# Configuration-space topology and the origin of two statistics

## Setting and claim

I consider $N\ge2$ identical particles of mass $m$ in $\mathbb R^d$, $d\ge2$, with a one-component wave function and a potential $V$ symmetric in the particles. With $\Delta$ the set on which two positions coincide, the labelled and unlabelled configuration spaces are

$$X=\mathbb R^{dN}\setminus\Delta,\qquad Q=X/S_N .$$

The set $\Delta$ is a union of linear subspaces of codimension $d$, one per pair, so $X$ is connected. At $\Delta$ I require finite kinetic energy (the Friedrichs boundary condition). I normalise states on $Q$ and count angles counterclockwise.

I want to show that for $d\ge3$ the propagator is

$$K(x,x';t)=\sum_{\sigma\in S_N}\chi(\sigma)\,K_0(\sigma x,x';t),\qquad \chi=1\ \text{or}\ \operatorname{sgn},\tag{1}$$

where $K_0$ propagates labelled particles. For $d=2$, a counterclockwise exchange enclosing no third particle multiplies the wave function by $e^{i\theta}$, with any real $\theta$. For $N=2$ the relative angular momentum is then $\hbar\lambda_n$, with

$$\lambda_n=2n+\nu,\qquad \nu=\theta/\pi,\qquad n\in\mathbb Z.\tag{2}$$

My example is two noninteracting particles in the planar trap $V=\tfrac12m\omega^2(r_1^2+r_2^2)$. The centre of mass separates and is unaffected by exchange. The relative vector has polar coordinates $(r,\varphi)$, with $r$ in units of $\sqrt{2\hbar/m\omega}$, and exchange is $\varphi\to\varphi+\pi$. In units of $\hbar\omega$, the radial Hamiltonian at angular momentum $\hbar\lambda$ is

$$h_\lambda=-\frac12\left(\partial_r^2+\frac1r\partial_r\right)+\frac{\lambda^2}{2r^2}+\frac{r^2}{2}.\tag{3}$$

## Route 1: summing over classes of paths

### The fundamental group

Any loop in $X$ bounds a disc in $\mathbb R^{dN}$. A disc in general position meets a subspace of codimension $d$ in dimension $2-d$, so for $d\ge3$ it misses $\Delta$, and $X$ is simply connected. Since $S_N$ acts freely on $X$, the covering-space theorem gives $\pi_1(Q)=S_N$.

For $d=2$, a loop in $Q$ is a braid of $N$ world lines, and $\pi_1(Q)$ is the braid group $B_N$. By Artin's theorem it is generated by counterclockwise exchanges $b_1,\dots,b_{N-1}$ of neighbours, with relations

$$b_ib_{i+1}b_i=b_{i+1}b_ib_{i+1},\qquad b_ib_j=b_jb_i\quad(|i-j|\ge2).\tag{4}$$

Adding $b_i^2=1$ gives the presentation of $S_N$.

### The weights

Write $\Gamma=\pi_1(Q)$. Let $K_0$ be the propagator on the simply connected cover of $Q$, so that $K_0(gx,gx')=K_0(x,x')$ for $g\in\Gamma$, and let $D$ be a fundamental domain. Paths between two points of $Q$ fall into homotopy classes, and class $g$ lifts to paths from $gx'$ to $x$. I give each class a constant complex weight:

$$K(x,x';t)=\sum_{g\in\Gamma}\chi(g)\,K_0(x,gx';t).\tag{5}$$

I demand the composition law for every choice of the lifts $x,x'$:

$$K(x,x';t_1+t_2)=\int_D K(x,y;t_2)\,K(y,x';t_1)\,\mathrm dy.\tag{6}$$

Let both times tend to zero, so that $K_0$ becomes a delta function, and put $x=g\xi$, $x'=h^{-1}\xi'$ with $\xi,\xi'$ inside $D$. One term of each sum survives. The left side is $\chi(gh)\delta(\xi-\xi')$, and the factors on the right are $\chi(g)\delta(\xi-y)$ and $\chi(h)\delta(y-\xi')$. Hence

$$\chi(gh)=\chi(g)\chi(h).$$

This condition also suffices: with it, the double sum in (6) joins the copies $gD$ into the whole cover, where $K_0$ composes.

Shifting the summation variable in (5) now gives $K(gx,x')=\chi(g)K(x,x')$. The probability density must be the same at all lifts of a point, so $|\chi(g)|=1$. Thus $\chi$ is a one-dimensional unitary character.

Because numbers commute, the first relation in (4) reduces to $\chi(b_i)=\chi(b_{i+1})$, and the second imposes nothing. All generators share one value $e^{i\theta}$, which is unrestricted for $d=2$. For $d\ge3$, $b_i^2=1$ forces $e^{i\theta}=\pm1$, so $\chi$ is $1$ or $\operatorname{sgn}$. The cover is then $X$, and using $K_0(x,\sigma x')=K_0(\sigma^{-1}x,x')$ and $\chi(\sigma^{-1})=\chi(\sigma)$ in (5), I obtain (1).

### The trapped pair

For two particles in the plane, $\Gamma=\mathbb Z$. On the cover $\varphi$ runs over the real line, and the generator adds $\pi$. I continue to imaginary time, $\beta=i\omega t>0$, and Fourier transform in the angle:

$$K_0=\int_{-\infty}^{\infty}\frac{\mathrm d\lambda}{2\pi}\,e^{i\lambda(\varphi-\varphi')}G_\lambda,\qquad G_\lambda=\frac{e^{-\frac12(r^2+r'^2)\coth\beta}}{\sinh\beta}\,I_{|\lambda|}\!\left(\frac{rr'}{\sinh\beta}\right).$$

Here $I_{|\lambda|}$ is the modified Bessel function. The radial oscillator kernel $G_\lambda$ solves $\partial_\beta G_\lambda=-h_\lambda G_\lambda$, behaves as $r^{|\lambda|}$ at the origin, and tends to $\delta(r-r')/r$ as $\beta\to0$.

In (5), class $w$ has weight $e^{iw\theta}$ and replaces $\varphi'$ by $\varphi'+w\pi$. Poisson's summation formula,

$$\sum_{w\in\mathbb Z}e^{iw(\theta-\pi\lambda)}=2\sum_{n\in\mathbb Z}\delta(\lambda-2n-\nu),$$

then gives

$$K=\frac1\pi\sum_n e^{i\lambda_n(\varphi-\varphi')}\,G_{\lambda_n}(r,r';\beta).$$

The angular momenta present are those of (2). To find the energies I take the trace over $0\le\varphi<\pi$. With $z=r^2/\sinh\beta$, the Laplace transform of the Bessel function gives for each channel

$$\int_0^\infty G_\lambda(r,r;\beta)\,r\,\mathrm dr=\frac12\int_0^\infty e^{-z\cosh\beta}I_{|\lambda|}(z)\,\mathrm dz=\frac{e^{-\beta|\lambda|}}{2\sinh\beta}=\sum_{k=0}^\infty e^{-\beta(2k+|\lambda|+1)}.$$

The exponents are the relative energies:

$$E_{kn}=\hbar\omega\,\bigl(2k+1+|2n+\nu|\bigr),\qquad k=0,1,2,\dots\tag{7}$$

## Route 2: removing a force-free gauge potential

### The premises

I start again, with a single-valued wave function $\Psi$ on $X$ and the Hamiltonian

$$H=\frac{\hbar^2}{2m}\sum_i(-i\nabla_i-\mathbf A_i)^2+V.$$

The $\mathbf A_i$ form a smooth real one-form $A$ on $X$. I require that it exert no force, $\mathrm dA=0$. A gauge transformation is $\Psi\to e^{if}\Psi$, $A\to A+\mathrm df$, with $e^{if}$ single-valued.

I express indistinguishability by requiring each relabelling to act as a gauge transformation. There are smooth phase factors $u_\sigma(x)$, the same for all states, with

$$\Psi(\sigma x)=u_\sigma(x)\Psi(x),\qquad \sigma^*A=A-i\,u_\sigma^{-1}\mathrm du_\sigma,\tag{8}$$

where $\sigma^*$ denotes the pullback. The density and current are then defined on $Q$.

In a gauge with $\sigma^*A=A$, each $u_\sigma$ is constant, because $X$ is connected. Applying (8) twice then gives $u_{\sigma\tau}=u_\sigma u_\tau$. Transpositions square to the identity, are conjugate to one another and generate $S_N$, so in such a gauge $u=1$ or $u=\operatorname{sgn}$.

It remains to find this gauge. By de Rham's theorem, closed one-forms modulo gradients make up $H^1(X;\mathbb R)$. By Alexander duality, this space is isomorphic to the homology in degree $dN-2$ of $\Delta$ with a point at infinity added. The dimension of $\Delta$ is $dN-d$.

### Three or more dimensions

For $d\ge3$, $\Delta$ has dimension below $dN-2$, so that homology vanishes. Hence $A$ is a gradient, and I gauge it to zero. The state has $u=1$ or $\operatorname{sgn}$ and evolves with the labelled-particle propagator $K_0$. Splitting $X$ into the $N!$ copies of a fundamental domain $D$ gives

$$\Psi(x,t)=\int_D\sum_\sigma u_\sigma\,K_0(x,\sigma x';t)\,\Psi(x',0)\,\mathrm dx'.$$

Since $H$ is symmetric and $u_{\sigma^{-1}}=u_\sigma$, this kernel is (1), with $\chi=u$.

### Two dimensions

For $d=2$, $\Delta$ has dimension $dN-2$. Its subspaces intersect in dimensions lower by at least two, so each pair contributes one independent cycle. Let $\varphi_{ij}$ be the polar angle of $\mathbf r_i-\mathbf r_j$. The closed form $\mathrm d\varphi_{ij}$ integrates to $2\pi$ on a small circle around its own coincidence and to zero on small circles around the others. These forms are therefore a basis, and after removing a gradient I have

$$A=-\sum_{i<j}\nu_{ij}\,\mathrm d\varphi_{ij}.$$

By (8), every loop integral of $\sigma^*A-A$ is a multiple of $2\pi$. Permutations carry any pair to any other, so the $\nu_{ij}$ differ by integers. Multiplying $\Psi$ by $e^{i\varphi_{ij}}$ lowers $\nu_{ij}$ by one, so I can make them all equal:

$$A=-\nu\,\mathrm d\Phi,\qquad \Phi=\sum_{i<j}\varphi_{ij}.$$

This form is permutation invariant for any real $\nu$, so $\Psi$ is symmetric or antisymmetric. The factor $e^{i\Phi}$ is the phase of the Vandermonde product of the complex positions and is antisymmetric. Multiplying by it converts one symmetry into the other and lowers $\nu$ by one. I choose $\Psi$ symmetric, which leaves $\nu$ defined modulo 2.

The multivalued function $\psi=e^{i\nu\Phi}\Psi$ obeys the Schrödinger equation without $A$. In a counterclockwise exchange of $i$ and $j$, $\varphi_{ij}$ grows by $\pi$. Their two paths join into one closed loop, so the changes of their angles about any particle outside it cancel. Thus $\psi$ gains the factor $e^{i\theta}$ with $\theta=\pi\nu$.

### The trapped pair

For $N=2$, symmetry means $\Psi(\varphi+\pi)=\Psi(\varphi)$, so the angular modes are $e^{2in\varphi}$. The kinetic angular momentum $\hbar(-i\partial_\varphi+\nu)$ has eigenvalues $\hbar(2n+\nu)$, which is (2).

Near the origin, solutions of $h_\lambda R=\varepsilon R$ behave as $r^{|\lambda|}$ or $r^{-|\lambda|}$, the latter replaced by $\ln r$ at $\lambda=0$. Finite kinetic energy selects the first. Substituting $R=r^{|\lambda|}e^{-r^2/2}F(s)$, with $s=r^2$, gives Kummer's equation,

$$sF''+(|\lambda|+1-s)F'+\tfrac12(\varepsilon-|\lambda|-1)F=0.$$

Its regular solution grows as $e^s$ times a power, making $R$ non-normalisable, unless the series terminates. Termination requires $\varepsilon=2k+|\lambda|+1$, and $F$ is then the Laguerre polynomial $L_k^{|\lambda|}(s)$. This reproduces (7).

## The level shift

Take $0\le\nu\le1$ and put $p=k+|n|$. The states with $n\ge0$ and those with $n<0$ form two families:

$$E_p^{+}=\hbar\omega(2p+1+\nu)\quad(p+1\ \text{states}),\qquad E_p^{-}=\hbar\omega(2p+1-\nu)\quad(p\ \text{states}).$$

The first rises by $\hbar\omega\,\theta/\pi$, and the second falls by the same amount. At $\theta=0$ there are $2p+1$ states at $(2p+1)\hbar\omega$, the even-parity levels of the planar oscillator. At $\theta=\pi$, $E_p^+$ meets $E_{p+1}^-$, giving $2p+2$ states at $(2p+2)\hbar\omega$, the odd-parity levels.

For a model parabolic dot holding two noninteracting quasiparticles in a two-dimensional semiconductor channel, I assume a level spacing $\hbar\omega$ of 2 meV and $\nu$ = 0.4. The model's shift is 0.80 meV. Its three lowest relative levels lie at 2.8, 5.2 and 6.8 meV, with degeneracies 1, 1 and 2.

How do the boson levels at $\nu=0$ turn into the fermion levels at $\nu=1$? I plot the four lowest branches against $\nu$ at fixed $\hbar\omega$ = 2 meV, with the model dot marked at $\nu$ = 0.4. The boson level at 6.0 meV splits linearly: one state, $E_1^-$, falls to meet $E_0^+$ in the fermion level at 4.0 meV, while the two states of $E_1^+$ rise to meet the two of $E_2^-$ at 8.0 meV.

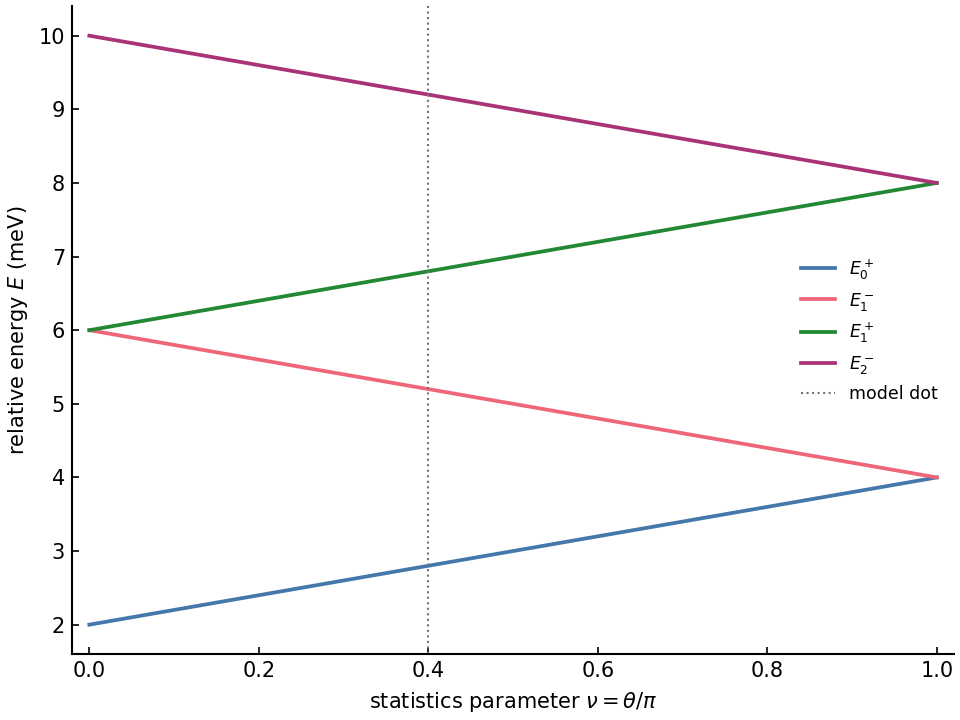

## What each route assumes

**Route 1** assumes a sum over homotopy classes with constant weights, composition for every choice of lifts, and probabilities independent of the lift. Its mathematical inputs are general position, covering-space theory and Artin's presentation, with the radial kernel for the trap. It determines the fundamental group and obtains the statistics as its characters.

**Route 2** assumes a single-valued wave function on $X$, a closed gauge potential, and relabelling that acts as a gauge transformation. Its mathematical inputs are de Rham's theorem and Alexander duality, with Kummer's equation for the trap. It obtains the statistics without the composition law or the braid relations, and it leaves the fundamental group undetermined.

**Both** remove the coincidences, and in both the dimension enters through the codimension of $\Delta$. Both assume one component. With two components, the weights could be the matrices

$$M_1=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad M_2=\frac12\begin{pmatrix}-1&\sqrt3\\ \sqrt3&1\end{pmatrix}.$$

These satisfy (4) and square to the identity but do not commute, so they represent $S_3$ without reducing to $1$ and $\operatorname{sgn}$.

Both also assume finite kinetic energy at contact. For $0<\nu<1$, the function $r^{-\nu}e^{-r^2/2}$ is normalisable and solves $h_\nu R=(1-\nu)R$, an energy absent from (7). The angular momenta (2) follow from the exchange phase, while the spectrum (7) requires the contact condition as well.